# Soft-core Lennard-Jones: can I use the bracket as ∂u/∂λ, and is the slope at λ = 0 finite?

## Question

I want the free energy of inserting methane into SPC/E water at 298 K by thermodynamic integration. Methane is one uncharged site, coupled to the oxygen site of each water molecule by

$$u(r;\lambda)=4\varepsilon\lambda\left[\frac{1}{\big(a(1-\lambda)+(r/\sigma)^6\big)^2}-\frac{1}{a(1-\lambda)+(r/\sigma)^6}\right],\qquad a>0 .$$

Since $u$ is $\lambda$ times a bracket, can I use the bracket as $\partial u/\partial\lambda$? And is $dA/d\lambda$ finite at $\lambda=0$, where a water molecule can sit right on top of the solute?

## Answer

The slope at $\lambda=0$ is finite, but the bracket is not the derivative. Your shortcut gets that slope right and the free energy wrong. I will first follow it through as a **wrong attempt**, then show how to catch it and mend it.

### Conventions

Take classical statistical mechanics at fixed particle number, volume and temperature, in the thermodynamic limit and without a cutoff. $A$ is the Helmholtz free energy, $\beta=1/k_BT$, and energies are quoted per mole. The solute sits at the origin of a uniform solvent of number density $\rho$. The solvent's own interactions do not depend on $\lambda$. Abbreviate

$$y=(r/\sigma)^3,\qquad D=a(1-\lambda)+y^2,\qquad f(D)=D^{-2}-D^{-1},\qquad n=\tfrac{4\pi}{3}\rho\sigma^3 .$$

Then $u=4\varepsilon\lambda f(D)$ and $\rho\,d^3r=n\,dy$. Differentiating the partition function gives the thermodynamic integration formula

$$\frac{dA}{d\lambda}=n\int_0^\infty g_\lambda\,\frac{\partial u}{\partial\lambda}\,dy,\qquad \Delta A=\int_0^1\frac{dA}{d\lambda}\,d\lambda, \tag{1}$$

where $g_\lambda$ is the solute–solvent radial distribution function. At $\lambda=0$ the solvent does not feel the solute, so $g_0=1$.

We will need $I_k=\int_0^\infty(a+y^2)^{-k}\,dy$. The first is an arctangent integral, and the others follow from $I_{k+1}=-k^{-1}\,dI_k/da$:

$$I_1=\frac{\pi}{2a^{1/2}},\qquad I_2=\frac{\pi}{4a^{3/2}},\qquad I_3=\frac{3\pi}{16a^{5/2}} . \tag{2}$$

For numbers, I represent your setting by a model with the assumed parameters $\varepsilon$ = 0.9 kJ/mol, $\sigma$ = 0.35 nm and $\rho$ = 33 nm⁻³. At 298 K these give $\beta\varepsilon$ = 0.363 and $n$ = 5.93.

The formulas for $\lambda\to0$ will hold for any uniform solvent. For numbers at finite $\lambda$ I assume in addition that the solvent molecules do not interact with one another, so that $g_\lambda=e^{-\beta u}$. All numbers below belong to this model, not to SPC/E water.

### The wrong attempt

**This calculation is wrong.** Read $u$ as linear in $\lambda$ and write

$$\frac{\partial u}{\partial\lambda}\overset{\text{wrong}}{=}4\varepsilon f(D). \tag{W1}$$

Inserting this in (1) gives a supposed slope

$$W(\lambda)=4\varepsilon n\int_0^\infty g_\lambda\,f(D)\,dy . \tag{W2}$$

At the decoupled end, $W(0)=4\varepsilon n\,(I_2-I_1)$. This is finite, and by (2) it vanishes at $a=1/2$. Choose that value of $a$, put in $g_\lambda=e^{-\beta u}$ and integrate numerically over $y$ and $\lambda$:

$$\Delta A_{\text{wrong}}=4\varepsilon n\int_0^1\!d\lambda\int_0^\infty f(D)\,e^{-4\beta\varepsilon\lambda f(D)}\,dy . \tag{W3}$$

The **wrong answer** is -9.46 kJ/mol.

### The symptom

At $\lambda=0$ the potential is zero, and at $\lambda=1$ it is the plain Lennard-Jones potential. Neither end state contains $a$. Free energy is a state function, so $\Delta A$ cannot depend on $a$.

Yet (W3) gives -6.20 kJ/mol for $a=1/4$, -9.46 kJ/mol for $a=1/2$ and -13.84 kJ/mol for $a=1$. **The result depends on the path.** These values come from quadrature, so sampling noise cannot be the cause.

Integrating backwards would not expose the problem. $W(\lambda)$ is an equilibrium average, so the reverse path returns the same wrong number with the opposite sign.

### The faulty line

To separate the derivative from the averaging, freeze one solvent molecule at a distance $r>0$. A correct derivative must integrate to

$$u(r;1)-u(r;0)=4\varepsilon\,(y^{-4}-y^{-2}).$$

The right side of (W1) integrates instead to

$$\int_0^1 4\varepsilon f(D)\,d\lambda=4\varepsilon\left[\frac{1}{y^2(y^2+a)}-\frac1a\ln\!\left(1+\frac{a}{y^2}\right)\right].$$

At $r=\sigma$ the answer must be zero, but for $a=1/2$ this expression equals −0.577 $\varepsilon$. No ensemble entered this check, so the fault lies in **(W1)**. It treats $D$ as a constant, although the shift $a(1-\lambda)$ gives $\partial D/\partial\lambda=-a$.

### The mended derivation

With $f'(D)=-2D^{-3}+D^{-2}$, the product and chain rules give

$$\frac{\partial u}{\partial\lambda}=4\varepsilon\left(D^{-2}-D^{-1}\right)+4\varepsilon a\lambda\left(2D^{-3}-D^{-2}\right). \tag{3}$$

The first term comes from scaling the strength of the interaction. The second comes from shrinking the shift, and for $\lambda>0$ it is positive wherever $D<2$. Equation (1) becomes

$$\frac{dA}{d\lambda}=W(\lambda)+M(\lambda),\qquad M(\lambda)=4\varepsilon n\,a\lambda\int_0^\infty g_\lambda\left(2D^{-3}-D^{-2}\right)dy . \tag{4}$$

**The end-point slope.** At $\lambda=0$ we have $g_0=1$ and $D\ge a>0$. Both integrands are therefore bounded, even at $r=0$, and they decay at least as fast as $y^{-2}$. Since $M$ carries a factor $\lambda$, it vanishes there. What remains is $4\varepsilon n\,(I_2-I_1)$, or

$$\boxed{\;\left.\frac{dA}{d\lambda}\right|_{\lambda=0}=\frac{4\pi^2}{3}\,\rho\varepsilon\sigma^3\left(a^{-3/2}-2a^{-1/2}\right)\;} \tag{5}$$

This is finite for every $a>0$. It is positive for $a<1/2$, zero at $a=1/2$ and negative for $a>1/2$, and it diverges as $a^{-3/2}$ when $a\to0$.

Because $M(0)=0$, the wrong attempt also reproduces (5). Agreement with the end-point slope therefore does not show that the derivative has been coded correctly.

**The whole integral.** In the model with independent solvent molecules, the full derivative (3) satisfies

$$e^{-\beta u}\,\frac{\partial u}{\partial\lambda}=-\frac1\beta\,\frac{\partial}{\partial\lambda}e^{-\beta u}.$$

The $\lambda$ integral in (1) can then be done first:

$$\Delta A=\frac{n}{\beta}\int_0^\infty\left[1-e^{-4\beta\varepsilon\,(y^{-4}-y^{-2})}\right]dy . \tag{6}$$

The parameter $a$ has dropped out, as it must. For the model, (6) gives $\Delta A$ = -2.97 kJ/mol.

### The size of the error

**Near the decoupled end.** Divide $M$ by $\lambda$ and let $\lambda\to0$, so that $g_\lambda\to1$. Using (2),

$$\lim_{\lambda\to0}\frac{M(\lambda)}{\lambda}=4\varepsilon n\,a\,(2I_3-I_2)=\frac{2\pi^2}{3}\,\rho\varepsilon\sigma^3\,\frac{3-2a}{a^{3/2}} . \tag{7}$$

This holds for any uniform solvent, with or without interactions among its molecules. For $a=1/2$ and the assumed parameters it equals 47.4 kJ/mol. The wrong curve $W(\lambda)$ thus starts at the correct value, zero, but its initial gradient is too low by that amount.

**At the midpoint.** With independent solvent molecules and $a=1/2$, the true slope at $\lambda=1/2$ is -5.18 kJ/mol. The shortcut gives -12.09 kJ/mol.

**Over the whole path.** By (4), the error is

$$\Delta A_{\text{wrong}}-\Delta A=-\int_0^1M(\lambda)\,d\lambda .$$

The table gives the model's results at 298 K, in kJ/mol. The mended column comes from integrating $W+M$ numerically for each $a$.

| $a$ | End-point slope (5) | Wrong $\Delta A$ | Mended $\Delta A$ | Error |
|---|---|---|---|---|
| 1/4 | 67.03 | -6.20 | -2.97 | -3.23 |
| 1/2 | 0 | -9.46 | -2.97 | -6.49 |
| 1 | -16.76 | -13.84 | -2.97 | -10.87 |

All three mended values agree with (6). At $a=1/2$ the shortcut puts the free energy too low by 6.49 kJ/mol, or 2.62 $k_BT$, which exceeds the magnitude of the model's $\Delta A$ itself. Averaging the full derivative (3) removes this error and leaves the finite end-point slope (5) unchanged.

The true slope $W+M$ and the shortcut $W$ start together at zero, but the shortcut runs below the true slope for every $\lambda>0$. Both are plotted for independent solvent molecules with $a=1/2$ at 298 K. The gap between the curves is $M(\lambda)$, and the area between them is the 6.49 kJ/mol by which the shortcut misses $\Delta A$.

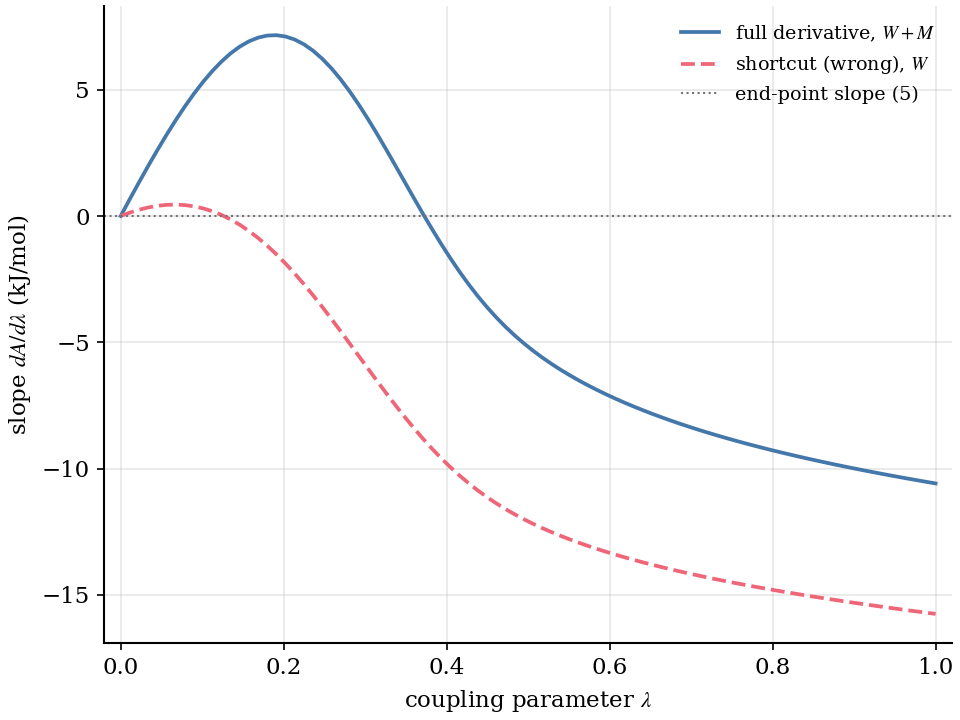

